\section*{Peak temperature of a wafer scanned under an EUV slit}

A wafer moving under a slit loses heat from the irradiated strip in two ways: the silicon carries heat away, and the chuck removes it. This guide derives the peak temperature rise that results. At each \textbf{Predict} prompt, write down your answer before reading on.

\subsection*{1. Premises and conventions}

Work in the frame of the slit. The $x$ axis points along the scan, and the slit runs along $y$.

\begin{enumerate}
\item The wafer is a sheet of thickness $d$, unbounded in $x$ and uniform in $y$. Its density $\rho$, specific heat $c$ and thermal conductivity $\kappa$ are constant.
\item The sheet moves toward $+x$ at speed $v\ge 0$, and the temperature field is steady in the slit frame.
\item The sheet absorbs a power $P_1$ per unit length of slit, concentrated on the line $x=0$.
\item The chuck has a uniform, constant temperature. Let $\theta(x)$ be the wafer temperature averaged over the thickness, minus the chuck temperature. The burls and the gaps between them are represented by one conductance $h>0$, so the chuck removes the power $h\theta$ per unit area. There is no other loss.
\item Far from the slit, on both sides, $\theta\to 0$.
\end{enumerate}

The quantity sought is the largest value of $\theta$, which is a thickness average. The temperature may vary through the thickness.

\subsection*{2. The energy balance}

\textbf{Predict:} which two processes carry heat through a fixed cross-section of the moving sheet, and what sign does each have?

The moving material carries its stored heat toward $+x$, and conduction carries heat down the temperature gradient. Integrating both local fluxes over the thickness gives the heat flow per unit length in $y$:
\begin{equation}
J(x)=\rho c d v\,\theta-\kappa d\,\frac{d\theta}{dx}.
\label{flow}
\end{equation}
Stored heat is counted from the chuck temperature.

Away from the slit, the flow entering a strip of width $dx$ exceeds the flow leaving it by the power given to the chuck, so $-dJ/dx=h\theta$. Inserting (\ref{flow}) gives
\begin{equation}
\kappa d\,\frac{d^2\theta}{dx^2}-\rho c d v\,\frac{d\theta}{dx}-h\theta=0,
\qquad x\neq 0.
\label{ode}
\end{equation}

\subsection*{3. Solutions on the two sides}

Equation (\ref{ode}) is linear with constant coefficients, so try $\theta\propto e^{\lambda x}$. This requires
\begin{equation}
\kappa d\,\lambda^2-\rho c d v\,\lambda-h=0.
\label{quad}
\end{equation}

\textbf{Predict:} without solving (\ref{quad}), do its roots have equal or opposite signs?

The product of the roots is $-h/(\kappa d)$, which is negative, so the signs are opposite. Define
\begin{equation}
S=\sqrt{(\rho c d v)^2+4\kappa d h}.
\label{S}
\end{equation}
The quadratic formula then gives the roots $\lambda=a$ and $\lambda=-b$, where
\begin{equation}
a=\frac{S+\rho c d v}{2\kappa d},\qquad
b=\frac{S-\rho c d v}{2\kappa d}.
\label{ab}
\end{equation}
Both $a$ and $b$ are positive. Their sum and product will be needed:
\begin{equation}
a+b=\frac{S}{\kappa d},\qquad ab=\frac{h}{\kappa d}.
\label{sumprod}
\end{equation}

By premise 5, the solution for $x<0$ contains $e^{ax}$ alone, and the solution for $x>0$ contains $e^{-bx}$ alone. At $x=0$ the two pieces must meet. A jump in $\theta$ would put an infinite spike into the conductive term of (\ref{flow}), whereas the source changes $J$ by the finite amount $P_1$. With the common value $\theta_0$,
\begin{equation}
\theta(x)=
\left\{
\begin{array}{ll}
\theta_0\,e^{ax}, & x\le 0,\\
\theta_0\,e^{-bx}, & x\ge 0.
\end{array}
\right.
\label{profile}
\end{equation}
The profile rises up to the slit and falls after it, so $\theta_0$ is the peak.

\subsection*{4. The source fixes the peak}

\textbf{Predict:} when you balance energy across the line $x=0$, does the convective part of $J$ contribute?

An arbitrarily narrow strip around the line gives no finite power to the chuck, so the whole of $P_1$ appears as a step in the heat flow:
\begin{equation}
J(0^+)-J(0^-)=P_1.
\label{jump}
\end{equation}
Since $\theta$ is continuous, the convective parts cancel. The slopes from (\ref{profile}) are $a\theta_0$ on the left and $-b\theta_0$ on the right. Hence
\begin{equation}
P_1=\kappa d\,(a+b)\,\theta_0=S\,\theta_0 ,
\end{equation}
where the last step uses (\ref{sumprod}). The peak rise is therefore
\begin{equation}
\theta_0=\frac{P_1}{\sqrt{(\rho c d v)^2+4\kappa d h}}.
\label{result}
\end{equation}

\subsection*{5. Checks}

\textbf{Predict:} how much power per unit slit length must the chuck remove in total?

In the steady state it must remove $P_1$. Integrating the loss over the profile confirms this:
\begin{equation}
\int_{-\infty}^{\infty}h\theta\,dx
=h\theta_0\left(\frac1a+\frac1b\right)
=h\theta_0\,\frac{a+b}{ab}
=S\theta_0=P_1 .
\end{equation}

Two limits show the separate roles of the cooling paths. For a wafer at rest,
\begin{equation}
\theta_0=\frac{P_1}{2\sqrt{\kappa d h}}\qquad (v=0).
\end{equation}
For a moving wafer whose chuck conductance tends to zero,
\begin{equation}
\theta_0\to\frac{P_1}{\rho c d v}\qquad (h\to 0,\ v>0).
\label{fast}
\end{equation}
In the second limit the conductivity drops out: the absorbed power equals the heat carried off by the moving sheet.

\subsection*{6. How narrow must the slit be?}

Spread the same $P_1$ uniformly over a width $w$, from $x=-w/2$ to $x=w/2$. Equation (\ref{ode}) is linear, so the new rise is the average of shifted line-source profiles:
\begin{equation}
\theta_w(x)=\frac1w\int_{-w/2}^{w/2}\theta(x-s)\,ds .
\end{equation}
Differentiation gives
\begin{equation}
\frac{d\theta_w}{dx}=\frac{\theta(x+w/2)-\theta(x-w/2)}{w}.
\label{slope}
\end{equation}

\textbf{Predict:} is the peak in front of the slit, inside it or behind it?

In front of the slit both arguments in (\ref{slope}) are negative, where $\theta$ increases, so the slope is positive. Behind the slit both are positive, where $\theta$ decreases, so the slope is negative. Inside, the slope falls steadily with $x$ and vanishes once. Let $\ell=x+w/2$ be the distance from the edge where the wafer enters. The slope vanishes when $e^{-b\ell}=e^{-a(w-\ell)}$, which gives
\begin{equation}
\ell=\frac{a}{a+b}\,w .
\end{equation}
At this point both exponents have the magnitude
\begin{equation}
q=\frac{ab\,w}{a+b}=\frac{hw}{S}.
\label{q}
\end{equation}
Integrating the two exponentials gives the peak:
\begin{equation}
\theta_{w,\max}
=\frac{\theta_0}{w}\left(\frac1a+\frac1b\right)\left(1-e^{-q}\right)
=\theta_0\,\frac{1-e^{-q}}{q}.
\label{finite}
\end{equation}
Because $1-e^{-q}<q$ for $q>0$, the line result (\ref{result}) is an upper bound on $\theta_{w,\max}$. The factor in (\ref{finite}) tends to 1 as $q\to0$, so the condition for a narrow slit is $hw\ll S$.

\subsection*{7. Numerical illustration}

Take a silicon wafer of thickness 775 $\mu$m scanned at 0.3 m/s on a burl chuck. The conductivity is the compiled value 130 W/(m\,K) (Ioffe Institute). The remaining inputs are assumed model parameters:
\begin{itemize}
\item volumetric heat capacity $\rho c=$ 1.6 J/(cm$^3$\,K);
\item chuck conductance $h=$ 400 W/(m$^2$\,K);
\item absorbed power $P_1=$ 100 W per metre of slit;
\item slit width $w=$ 2 mm.
\end{itemize}

\textbf{Predict:} which term under the root in (\ref{result}) is larger, transport by the moving wafer or the term containing the chuck?

The transport term is $(\rho c d v)^2=$ 1.38 × 10⁵ W$^2$/(m$^2$\,K$^2$), and the chuck term is $4\kappa d h=$ 161 W$^2$/(m$^2$\,K$^2$). Transport is larger. The root is $S=$ 372.2 W/(m\,K), and (\ref{result}) gives
\begin{equation}
\theta_0=\mbox{0.269 K}.
\end{equation}

Compared with the limit (\ref{fast}), the chuck lowers this peak by 0.058 per cent. For the finite slit, (\ref{q}) and (\ref{finite}) lower it by a further 0.11 per cent, so the line formula serves for this slit width.

The two limits of the line formula (\ref{result}), a wafer at rest and a vanishing chuck conductance, are plotted with the full result against the scan speed, for $h=$ 400 W/(m$^2$\,K), $P_1=$ 100 W/m and the wafer data above. They cross at $v=$ 10.2 mm/s, where the two terms under the root are equal. The full result lies below both limits, approaching the value at rest for slower scans and the transport limit (\ref{fast}) for faster ones.

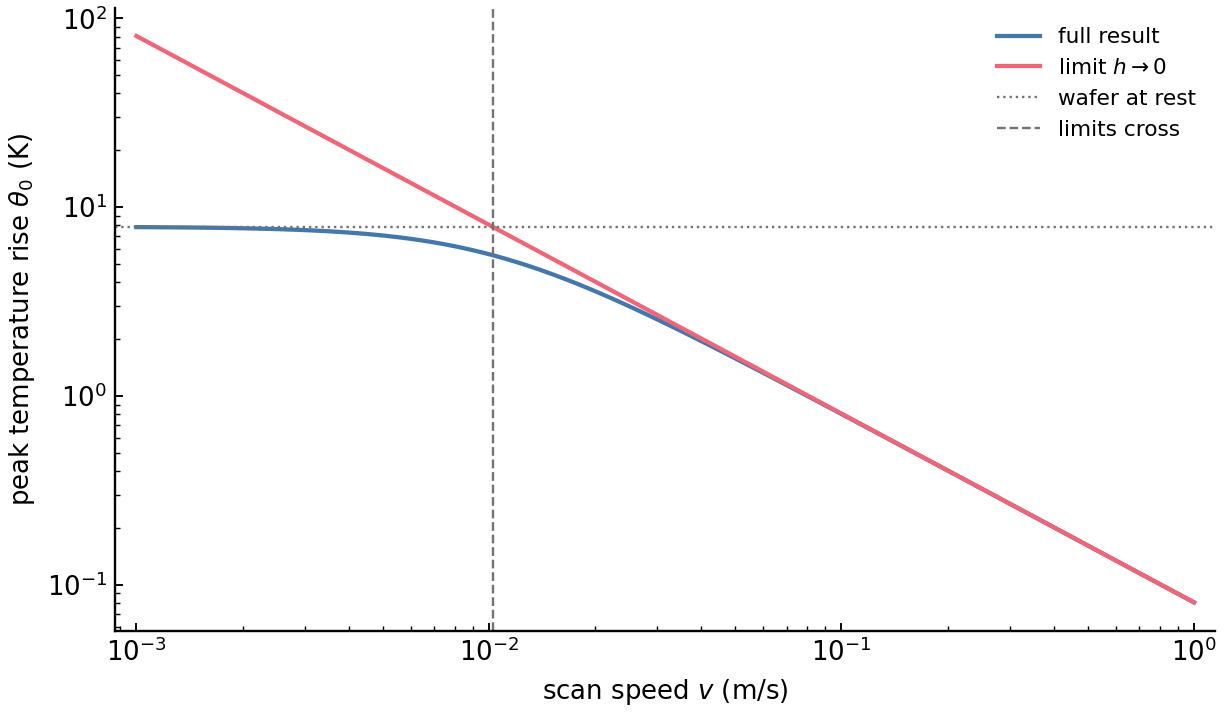

The profile is strongly one-sided. It rises over the length $1/a=$ 0.271 mm before the line and decays over $1/b=$ 0.93 m after it. The second length exceeds an assumed wafer diameter of 300 mm, so the numbers describe the unbounded sheet of premise 1, given the thickness and speed of the wafer.

The value of $\theta_0$ is an average through the thickness. An average cannot exceed the largest value that enters it, so the hottest point of the model sheet under the line is at least 0.269 K above the chuck temperature.